\section{Two modes for the free two-phonon propagator}

\subsection{Model and conventions}

In the Klemens channel a parent phonon of frequency $\omega_0$ splits into two daughters of frequency $\omega_0/2$ with opposite wave vectors. The smallest model of the daughters has two harmonic modes,
\begin{equation}
H=\omega_1\left(a_1^\dagger a_1+\tfrac12\right)+\omega_2\left(a_2^\dagger a_2+\tfrac12\right),
\qquad u_j=a_j+a_j^\dagger ,
\end{equation}
with $\omega_1,\omega_2>0$. Units have $\hbar=1$, so that frequencies are energies, and $\beta=1/(k_BT)$. The coordinates $u_j$ are dimensionless; a displacement is $u_j$ times a constant length. Unequal frequencies are kept until the end, because they keep the difference band away from zero frequency.

Averages $\langle\dots\rangle$ are thermal averages with $H$, and $n_j=1/(e^{\beta\omega_j}-1)$. With $A(\tau)=e^{H\tau}Ae^{-H\tau}$ and $0\le\tau\le\beta$, the one-phonon propagator is taken with a positive sign:
\begin{equation}
D_j(\tau)=\langle u_j(\tau)u_j(0)\rangle=(n_j+1)e^{-\omega_j\tau}+n_je^{\omega_j\tau}.
\end{equation}
At the Matsubara frequencies $\nu_k=2\pi k/\beta$, with integer $k$, its transform is
\begin{equation}
D_j(i\nu_k)=\int_0^\beta d\tau\,e^{i\nu_k\tau}D_j(\tau)=\frac{2\omega_j}{\omega_j^2+\nu_k^2}.
\end{equation}

\subsection{Wick's theorem seen in one mode}

The thermal Wick theorem states that, for a harmonic $H$, the average of a time-ordered product of operators linear in $a_j$ and $a_j^\dagger$ is the sum over all pairings, each pair contributing its own time-ordered average. Four factors have three pairings. For one mode, with the index dropped, the theorem therefore gives
\begin{equation}
\langle u^4\rangle=3\langle u^2\rangle^2,\qquad
\langle u^2(\tau)u^2(0)\rangle=\langle u^2\rangle^2+2D(\tau)^2 .
\end{equation}

The number states $|m\rangle$ confirm both statements without the theorem. Their weights are $p_m=(1-q)q^m$ with $q=e^{-\beta\omega}$, which gives $\langle m\rangle=n$ and $\langle m^2\rangle=2n^2+n$. Since $\langle m|u^2|m\rangle=2m+1$ and $\langle m|u^4|m\rangle=6m^2+6m+3$,
\begin{equation}
\langle u^2\rangle=2n+1,\qquad \langle u^4\rangle=12n^2+12n+3=3(2n+1)^2 .
\end{equation}

For the time-dependent average, $u^2$ either leaves $m$ unchanged or changes it by two. The squared matrix elements are $(2m+1)^2$, $(m+1)(m+2)$ for $m\to m+2$, and $m(m-1)$ for $m\to m-2$. Their thermal averages give
\begin{equation}
\langle u^2(\tau)u^2(0)\rangle=8n^2+8n+1+2(n+1)^2e^{-2\omega\tau}+2n^2e^{2\omega\tau}.
\end{equation}
The pairing formula has the same exponentials. Its constant is $(2n+1)^2+4n(n+1)=8n^2+8n+1$, so the two expressions are identical.

\subsection{The pair propagator from the states}

The pair operator is $B=u_1u_2$, and its propagator at $W_l=2\pi l/\beta$, with integer $l$, is
\begin{equation}
\Pi(iW_l)=\int_0^\beta d\tau\,e^{iW_l\tau}\langle B(\tau)B(0)\rangle .
\end{equation}
From $|m_1,m_2\rangle$ the operator $B$ reaches four states. The thermal weights of the two modes factorise, so the averaged squared matrix elements are products:
\begin{center}
\begin{tabular}{lll}
change of $(m_1,m_2)$ & energy change & averaged strength\\ \hline
$(+1,+1)$ & $\omega_1+\omega_2$ & $(n_1+1)(n_2+1)$\\
$(-1,-1)$ & $-(\omega_1+\omega_2)$ & $n_1n_2$\\
$(+1,-1)$ & $\omega_1-\omega_2$ & $(n_1+1)n_2$\\
$(-1,+1)$ & $-(\omega_1-\omega_2)$ & $n_1(n_2+1)$
\end{tabular}
\end{center}
A transition with energy change $\varepsilon$ carries the factor $e^{-\varepsilon\tau}$. Because $e^{iW_l\beta}=1$, its time integral for $\varepsilon\ne iW_l$ is
\begin{equation}
\int_0^\beta d\tau\,e^{(iW_l-\varepsilon)\tau}=\frac{1-e^{-\beta\varepsilon}}{\varepsilon-iW_l}.
\end{equation}
In each pair of opposite transitions, $e^{-\beta\varepsilon}$ turns the strength of one into that of the other:
\begin{align}
(n_1+1)(n_2+1)e^{-\beta(\omega_1+\omega_2)}&=n_1n_2,\\
(n_1+1)n_2\,e^{-\beta(\omega_1-\omega_2)}&=n_1(n_2+1).
\end{align}
The numerators are therefore differences of strengths,
\begin{align}
(n_1+1)(n_2+1)-n_1n_2&=1+n_1+n_2,\\
(n_1+1)n_2-n_1(n_2+1)&=n_2-n_1 .
\end{align}
Adding the opposite transitions with $1/(\varepsilon-iW_l)+1/(\varepsilon+iW_l)=2\varepsilon/(\varepsilon^2+W_l^2)$ gives
\begin{equation}
\Pi(iW_l)=(1+n_1+n_2)\frac{2(\omega_1+\omega_2)}{(\omega_1+\omega_2)^2+W_l^2}
+(n_2-n_1)\frac{2(\omega_1-\omega_2)}{(\omega_1-\omega_2)^2+W_l^2}.
\label{eq:pair}
\end{equation}
The derivation requires $\omega_1\ne\omega_2$ or $W_l\ne0$.

\subsection{Comparison with the frequency sum}

For two different modes the cross pairings vanish, $\langle u_1u_2\rangle=0$, and Wick's theorem gives $\langle B(\tau)B(0)\rangle=D_1(\tau)D_2(\tau)$. Inserting $D_1(\tau)=\beta^{-1}\sum_k e^{-i\nu_k\tau}D_1(i\nu_k)$ turns the time integral into a convolution,
\begin{equation}
\Pi(iW_l)=k_BT\sum_{k=-\infty}^{\infty}D_1(i\nu_k)\,D_2(iW_l-i\nu_k).
\label{eq:sum}
\end{equation}
This is the free two-phonon propagator for two different modes, and (\ref{eq:pair}) is its closed form.

The replacement $iW_l\to\Omega+i0$ in (\ref{eq:pair}), taken from the points $W_l\ne0$, gives the retarded function, with spectrum
\begin{align}
\frac1\pi\,\mathrm{Im}\,\Pi(\Omega+i0)={}&(1+n_1+n_2)\left[\delta(\Omega-\omega_1-\omega_2)-\delta(\Omega+\omega_1+\omega_2)\right]\nonumber\\
&+(n_2-n_1)\left[\delta(\Omega-\omega_1+\omega_2)-\delta(\Omega+\omega_1-\omega_2)\right].
\end{align}
The sum line has weight $1+n_1+n_2$, which is pair creation minus pair absorption. The difference line has weight $n_2-n_1$ and vanishes at zero temperature.

\subsection{Equal daughters}

Let $\omega_1=\omega_2=\omega$, hence $n_1=n_2=n$. The transitions $(+1,-1)$ and $(-1,+1)$ then cost no energy, and together they contribute the constant $2n(n+1)$ to $\langle B(\tau)B(0)\rangle$. Its time integral is nonzero at $l=0$ alone:
\begin{equation}
\Pi(iW_l)=(1+2n)\frac{4\omega}{4\omega^2+W_l^2}+2\beta n(n+1)\,\delta_{l,0}.
\label{eq:equal}
\end{equation}
The last term is also the limit $\omega_1\to\omega_2$ of (\ref{eq:pair}) at $W_l=0$, since $-2\,dn/d\omega=2\beta n(n+1)$. It is absent from the retarded function: the commutator $\langle[B(t),B(0)]\rangle$ contains differences of opposite strengths, which are zero for these transitions.

The same propagator describes a crystal pair $\mathbf q,-\mathbf q$ of equal frequency, where $\mathbf q$ and $-\mathbf q$ are inequivalent. With $Q_{\mathbf q}=a_{\mathbf q}+a^\dagger_{-\mathbf q}$ and $a_{\pm\mathbf q}=(a_c\pm ia_s)/\sqrt2$, the product becomes
\begin{equation}
Q_{\mathbf q}Q_{-\mathbf q}=\tfrac12\left(u_c^2+u_s^2\right),
\end{equation}
where $c$ and $s$ label two independent standing waves. By the one-mode Wick formula, each $u^2$ has the correlation $2D^2$ after subtraction of the squared mean. The pair operator thus has $\frac14(2D^2+2D^2)=D(\tau)^2$, the correlation of $u_1u_2$ at equal frequencies.

\subsection{Numbers for the diamond channel}

The parent is placed at the compiled TO frequency of diamond, 1332 cm$^{-1}$ (arXiv:cond-mat/0412643, temperature not stated), and is held fixed as $T$ changes. This gives $\omega_0=$ 165 meV and daughters of 82.6 meV. To display the difference band, a second, model pair is used with an assumed share $r=$ 0.6, so that $\omega_1=r\omega_0$ and $\omega_2=(1-r)\omega_0$.
\begin{center}
\begin{tabular}{lccccc}
 & \multicolumn{3}{c}{equal daughters} & \multicolumn{2}{c}{unequal pair}\\
$T$ (K) & $n$ & $1+2n$ & $\langle u^4\rangle$ & $1+n_1+n_2$ & $n_2-n_1$\\ \hline
300 & 0.0428 & 1.09 & 3.54 & 1.11 & 0.0621\\
600 & 0.254 & 1.51 & 6.82 & 1.56 & 0.214\\
1200 & 0.818 & 2.64 & 20.9 & 2.74 & 0.496
\end{tabular}
\end{center}
The column $1+2n$ is both the sum-band weight and $\langle u^2\rangle$. In each row the unequal pair has the larger sum-band weight, because $n(\omega)$ is convex and both pairs have the same total frequency.

The frequency sum (\ref{eq:sum}) can be compared with (\ref{eq:pair}) term by term. For the unequal pair at 1200 K and $l=1$, the sum restricted to $|k|\le K$ gives, in units of $\beta$:
\begin{center}
\begin{tabular}{lc}
$K$ & $\Pi(iW_1)/\beta$\\ \hline
2 & 0.2161963\\
5 & 0.2162711\\
20 & 0.2162775\\
closed form & 0.2162777
\end{tabular}
\end{center}
All terms are positive, so the partial sums approach the closed form from below. For equal daughters at the same temperature and $l=0$, the two terms of (\ref{eq:equal}) are 3.30 and 2.98 in units of $\beta$; the second would be lost if the difference band were set to zero before the limit.

The plot below shows the difference-band term of (\ref{eq:pair}), in units of $\beta$, against the share $r$ at 1200 K, with $\omega_0$ held fixed. As $r$ approaches $1/2$, the term for $l=1$ vanishes, whereas that for $l=0$ tends to the equal-daughter value 2.98.

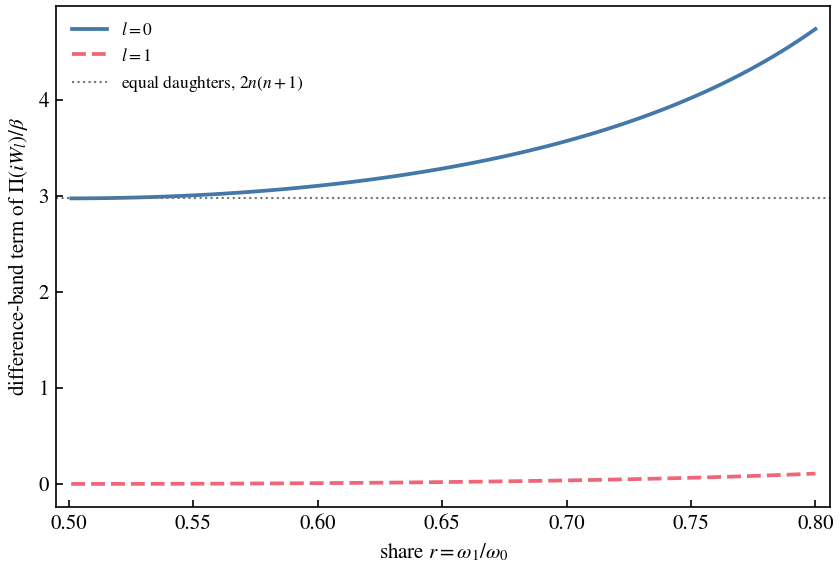

The weight $1+2n$ also appears as the thermal factor in the parent's relaxation rate. Let the parent, with mean occupation $N_0$, couple weakly through $g\,u_0u_1u_2$ to a dense set of pairs near $\omega_1=\omega_2=\omega_0/2$, all held at thermal occupation. Fermi's golden rule gives splitting proportional to $N_0(n+1)^2$ and recombination proportional to $(N_0+1)n^2$, with a common rate constant $\gamma$:
\begin{equation}
\frac{dN_0}{dt}=-\gamma\left[N_0(n+1)^2-(N_0+1)n^2\right]=-\gamma(1+2n)\,(N_0-n_0),
\end{equation}
where $n_0=n^2/(1+2n)=1/(e^{\beta\omega_0}-1)$. For constant $\gamma$, the relaxation rate at 1200 K is 2.43 times that at 300 K in this model.